**Subject: How much channel a shorter anneal can recover**

Hi Marek,

Plan on 5 nm at most, counting both ends of the channel. If you need more, change the implant or the spacer offset.

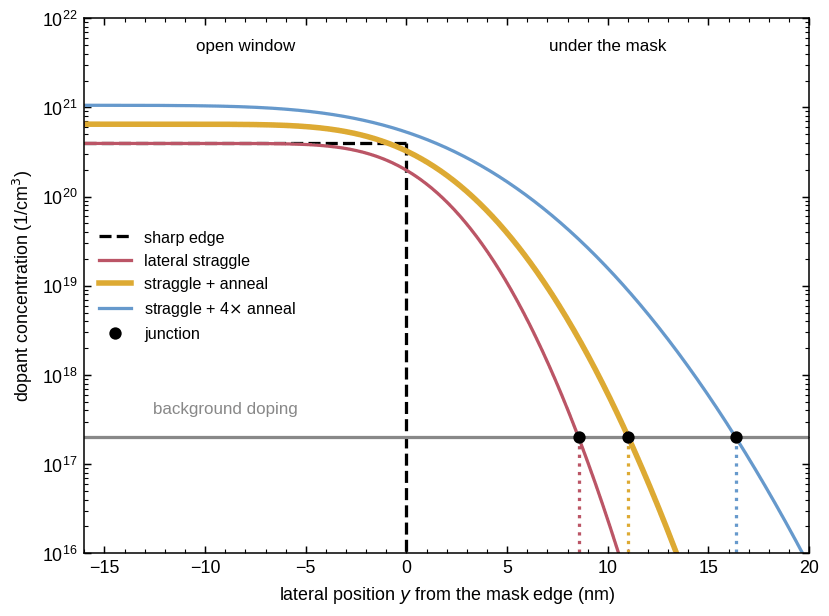

These are surface profiles from a Gaussian implant model with constant diffusivity, using inputs close to a silicon source-drain extension. They build up like this:

1. **Dashed:** with no lateral spread, the junction sits at the mask edge.
2. **Red:** lateral straggle alone, before any diffusion. The distance from the edge to the red curve's dot is the encroachment that no anneal change can remove. It is several times the 2.6 nm straggle, because the junction lies far down the tail, where doping has fallen to the grey line.
3. **Yellow:** our anneal. The step from the red curve's dot to this one is about 2.5 nm, and two ends give the 5 nm.
4. **Blue:** four times the diffusion budget $Dt$. Compare its step beyond yellow with the previous one: three extra units of $Dt$ cost only about twice what the first did. Variances add, $s_y^2 = (2.6\ \text{nm})^2 + 2Dt$, so the width grows sublinearly.

So the first target is the red curve's tail: less lateral straggle, or a mask edge set further back.

Best,
Ifeoma

Time and hardware: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
